# The Auger floor on the product of emitter current and sheet resistance

## Model

A quasi-neutral n-type layer extends from the surface, $x=0$, to the edge of the junction space-charge region, $x=W$. Its active donor density is $N(x)>0$, with surface value $N_s$ and dose $Q=\int_0^W N\,dx$. Premises:

- steady one-dimensional transport at low injection, with electron density $N$;
- constant effective intrinsic density $n_{ie}$, so that the equilibrium hole density is $p_0=n_{ie}^2/N$;
- constant electron mobility $\mu$ and hole diffusivity $D$;
- inverse hole lifetime $CN^2+1/\tau$, with constant Auger coefficient $C$ and defect lifetime $\tau$;
- surface recombination velocity $S$.

With $q$ the elementary charge, the sheet resistance is $R_s=1/(q\mu Q)$.

At forward voltage $V$ write the excess hole density as $p-p_0=p_0\,u(x)\,(e^{qV/k_BT}-1)$. The law of the junction gives $u(W)=1$. Drift and diffusion cancel in equilibrium, so the hole flux is $-Dp_0\,d(p/p_0)/dx$. Continuity then reads

$$\frac{d}{dx}\left(\frac{D}{N}\frac{du}{dx}\right)=\left(CN+\frac{1}{\tau N}\right)u,\qquad D\,u'(0)=S\,u(0).\tag{1}$$

The injected hole current density, $J_{0e}(e^{qV/k_BT}-1)$, supplies all recombination in the layer and at its surface:

$$J_{0e}=qn_{ie}^2\left[\frac{S\,u(0)}{N_s}+\int_0^W\left(CN+\frac{1}{\tau N}\right)u\,dx\right].\tag{2}$$

Take the layer transparent ($u=1$), perfectly passivated ($S=0$) and free of defects ($\tau\to\infty$). Then $J_{0e}=qCn_{ie}^2Q$, and the dose cancels against $R_s$ for every profile shape:

$$J_{0e}R_s=\Pi\equiv\frac{Cn_{ie}^2}{\mu}.\tag{3}$$

## Dimensional analysis

$J_{0e}/(qn_{ie}^2)$ has the unit cm⁴/s. Each process supplies one quantity with this unit: Auger recombination $CQ$, the surface $S/N_s$, defects $\tau^{-1}\int dx/N$, and transport $D/Q$. Their ratios give three groups:

$$\theta^2=\frac{CQ^2}{D},\qquad \sigma=\frac{S}{CN_sQ},\qquad \lambda=\frac{1}{C\tau Q}\int_0^W\frac{dx}{N}.$$

Call $\theta$ the opacity. For a uniform (box) profile it is $W$ divided by the Auger diffusion length.

Define the reduced product $F=J_{0e}R_s/\Pi$ and the dose coordinate $y=Q^{-1}\int_0^xN\,dx'$. Put $\ell(y)=1/(C\tau N^2)$, so that $\lambda=\int_0^1\ell\,dy$. Since $d/dx=(N/Q)\,d/dy$, equations (1) and (2) become

$$u_{yy}=\theta^2(1+\ell)\,u,\qquad u_y(0)=\sigma\theta^2u(0),\qquad u(1)=1,\tag{4}$$

$$F=\frac{u_y(1)}{\theta^2}=\sigma u(0)+\int_0^1(1+\ell)\,u\,dy.\tag{5}$$

Without defects, the profile has dropped out of the differential equation. Then $u\propto\cosh\theta y+\sigma\theta\sinh\theta y$, and

$$F=\frac{\theta^{-1}\tanh\theta+\sigma}{1+\sigma\theta\tanh\theta}\qquad(\lambda=0).\tag{6}$$

## In what sense a floor

By (4), $u$ is positive, increasing and convex. Its slope is therefore at most $\theta^2F$, and $1-\theta^2F\le u\le1$. Inserting both bounds in (5) gives

$$\frac{F_0}{1+\theta^2F_0}\le F\le F_0,\qquad F_0=1+\sigma+\lambda.\tag{7}$$

The layer is transparent when $\theta^2F_0\ll1$. In that limit $F=F_0\ge1$: **$\Pi$ is the floor for transparent emitters.**

For finite opacity, note that (4) is the condition for the minimum, over functions $v$ with $v(1)=1$, of

$$\sigma v(0)^2+\int_0^1\left[\theta^{-2}v_y^2+(1+\ell)v^2\right]dy.\tag{8}$$

Integration by parts shows that the minimum equals $F$. Hence $F$ cannot fall when $\sigma$ or $\ell$ rises, and (6) at $\sigma=0$ bounds it below: $F\ge\theta^{-1}\tanh\theta$. In dimensional form,

$$J_{0e}\ge J_\infty\tanh\frac{R_\theta}{R_s},\qquad J_\infty=qn_{ie}^2\sqrt{CD},\qquad R_\theta=\frac{\sqrt{C/D}}{q\mu}.\tag{9}$$

Here $\theta=R_\theta/R_s$ and $\Pi=J_\infty R_\theta$. Every passivated, defect-free profile attains (9), and its product lies below $\Pi$.

## Opacity

**Small $\theta$.** Put $u=1$ on the right of (4). This gives $u_y=\theta^2g$, with $g(y)=\sigma+\int_0^y(1+\ell)\,dy'$, and so $u=1-\theta^2\int_y^1g\,dy'$. Insert this in (5) and integrate by parts:

$$F=F_0-\theta^2\int_0^1g^2\,dy+O(\theta^4).\tag{10}$$

Without defects the integral is $\tfrac13+\sigma+\sigma^2$. With passivation as well, $F\simeq1-\theta^2/3$.

**Large $\theta$.** Take $\lambda=0$ and hold $b=\sigma\theta=S/(N_s\sqrt{CD})$ fixed. Expanding (6) in $e^{-2\theta}$,

$$F=\frac1\theta\left[1-2\,\frac{1-b}{1+b}\,e^{-2\theta}+O(e^{-4\theta})\right].$$

The current saturates at $J_\infty$, independent of dose, shape and surface. The product then falls in proportion to $R_s$.

**Crossover.** The passivated asymptotes $F=1$ and $F=1/\theta$ meet at $\theta=1$, that is at $R_s=R_\theta$.

## Surface

Take $\lambda=0$. The two ends of (6) are

$$F=\frac{\tanh\theta}{\theta}+\frac{\sigma}{\cosh^2\theta}+O(\sigma^2),$$

$$F=\frac{\coth\theta}{\theta}-\frac{1}{\sigma\theta^2\sinh^2\theta}+O(\sigma^{-2}).$$

For small $\theta$ the upper limit is $F\simeq1/\theta^2$. This is the transport-limited current $J_{0e}=qn_{ie}^2D/Q$, which contains neither $C$ nor $S$.

For $\theta\ll1$ there are three crossovers, in rising order:

1. The surface cancels the opacity deficit, so that $F=1$, at $\sigma_1=(1-\theta^{-1}\tanh\theta)/(1-\theta\tanh\theta)\simeq\theta^2/3$.
2. Surface and Auger recombination are equal at $\sigma\simeq1$.
3. $F$ is halfway between its two ends at $\sigma_t=1/(\theta\tanh\theta)\simeq1/\theta^2$. Beyond this point transport limits the current.

The first crossover moves to infinity at the root of $\theta\tanh\theta=1$, namely $\theta_c=$ 1.20. For $\theta>\theta_c$ a defect-free layer has a product below $\Pi$ whatever $S$ is.

## Defects

The Auger and defect rates are equal locally at $N_\tau=(C\tau)^{-1/2}$. The Cauchy–Schwarz inequality, $W^2\le Q\int dx/N$, gives

$$\lambda\ge\left(\frac{N_\tau W}{Q}\right)^2.$$

Equality holds for the box, which thus has the smallest $\lambda$ at given dose and depth.

**Small $\lambda$.** Because (8) is stationary, the first-order rise of $F$ is $\int_0^1\ell u^2\,dy$, with $u$ the defect-free solution. In a transparent layer this is $\lambda$.

**Large $\lambda$.** For a passivated box $\ell=\lambda$, and (4) gives

$$F=\frac{\sqrt{1+\lambda}}{\theta}\tanh\left(\theta\sqrt{1+\lambda}\right)\simeq\frac{\sqrt\lambda}{\theta}\left(1+\frac{1}{2\lambda}\right).$$

The last form needs $\lambda\gg1$ and drops terms exponentially small in $\theta\sqrt\lambda$.

**Crossovers.** In a transparent layer, defects overtake Auger recombination at $\lambda\simeq1$. For a passivated box with $\theta\ll1$, the linear growth of $F$ turns into square-root growth near $\lambda=1/\theta^2$.

## Scaling with the recipe

**Changing the dose** at fixed shape, depth, $S$ and $\tau$ makes $N\propto1/R_s$. Both $\sigma$ and $\lambda$ then scale as $R_s^2$. Define $R_\ast$ by $\sigma+\lambda=(R_s/R_\ast)^2$, so that

$$\theta^2F_0=\left(\frac{R_\theta}{R_s}\right)^2+\left(\frac{R_\theta}{R_\ast}\right)^2.$$

By (7), the plateau $F\simeq1$ covers $R_\theta\ll R_s\ll R_\ast$. In the transparent limit

$$J_{0e}=\Pi\left(\frac1{R_s}+\frac{R_s}{R_\ast^2}\right).$$

The current has its minimum, $2\Pi/R_\ast$, at $R_s=R_\ast$, where the product is twice the floor.

**Driving in** at fixed dose, $S$ and $\tau$ is modelled as a stretch $N(x)\to N(x/k)/k$, $W\to kW$. It leaves $R_s$, $\theta$ and the floor (9) unchanged, while $\sigma\propto k$ and $\lambda\propto k^2$. For a Gaussian of width proportional to the square root of the drive-in time $t$, cut at a fixed multiple of that width, $\sigma\propto t^{1/2}$ and $\lambda\propto t$.

## Numbers for a phosphorus field region

Take $R_s=$ 200 Ω/sq. The following parameters are assumed, and the results belong to this model:

- $C=$ 3 × 10⁻³¹ cm⁶/s and $n_{ie}=$ 3 × 10¹⁰ cm⁻³;
- $\mu=$ 100 cm²/(V s) and $D=$ 4 cm²/s;
- $S=$ 1000 cm/s, $\tau=$ 10⁻⁵ s and $W=$ 500 nm.

Independent of shape, $Q=$ 3.12 × 10¹⁴ cm⁻² and $\Pi=$ 2.70 × 10⁻¹² V/cm². The transparent floor on the current is $\Pi/R_s=$ 1.35 × 10⁻¹⁴ A/cm².

The opacity scales are $R_\theta=$ 17.1 Ω/sq and $J_\infty=$ 1.58 × 10⁻¹³ A/cm². Thus $\theta=$ 0.0855, and the floor (9) lies 0.24 % below the transparent one.

Compare a box with an assumed Gaussian $N_se^{-x^2/a^2}$, cut at $W/a=$ 2, of the same dose and depth.

| Quantity | Box | Gaussian |
|---|---|---|
| $N_s$ (cm⁻³) | 6.24 × 10¹⁸ | 1.42 × 10¹⁹ |
| $\sigma$ | 1.71 | 0.755 |
| $\lambda$ | 0.00856 | 0.0310 |
| $F_0$ | 2.72 | 1.79 |
| $\theta^2F_0$ | 0.0199 | 0.0130 |
| $F$ from (10) | 2.68 | 1.77 |
| $J_{0e}$ (A/cm²) | 3.62 × 10⁻¹⁴ | 2.39 × 10⁻¹⁴ |
| $R_\ast$ (Ω/sq) | 153 | 226 |
| $S$ at $\sigma=\sigma_1$ (cm/s) | 1.43 | 3.24 |
| $S$ at $\sigma=1$ (cm/s) | 584 | 1320 |
| $S$ at $\sigma=\sigma_t$ (cm/s) | 8.02 × 10⁴ | 1.82 × 10⁵ |

Both layers are transparent, with $R_s$ more than ten times $R_\theta$. In both, $\sigma$ exceeds $10\lambda$, so the surface accounts for most of the excess over the floor. At the assumed $S=$ 1000 cm/s the Gaussian comes closer to the floor, because its larger $N_s$ lowers the hole density at the surface.

The box has $R_s>R_\ast$, so slightly more dose lowers its current. The Gaussian has $R_s<R_\ast$, so slightly more dose raises it.

The sheet resistance is varied in the figure through the dose of the box, at fixed $W=$ 500 nm and $\tau=$ 10⁻⁵ s, and $F$ follows from the exact solution of (4) for $S=$ 1000 cm/s, for a tenth of that value and for $S=0$. Below $R_\theta=$ 17.1 Ω/sq all three curves merge with the floor (9) and fall below $F=1$, while beyond their respective $R_\ast$ they rise roughly as $R_s^2$. The plateau $F\simeq1$ between these regimes widens as $S$ falls, until at $S=0$ only the defects end it.

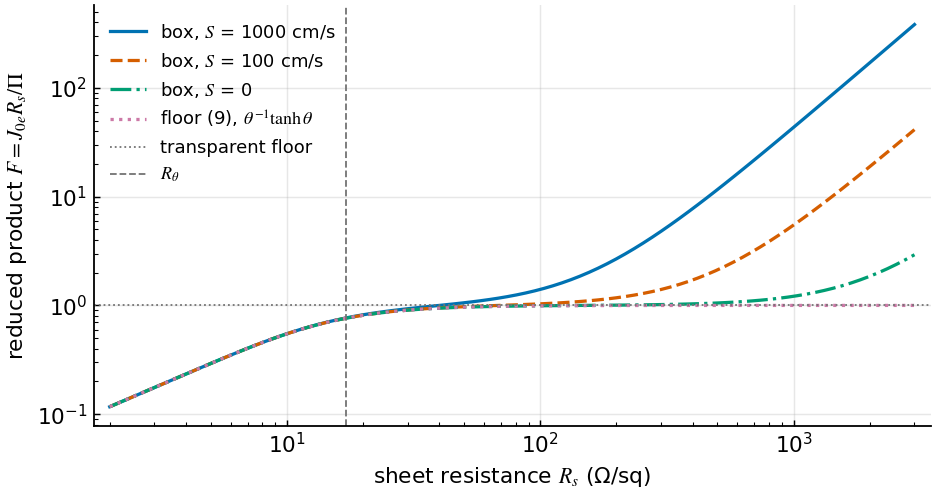

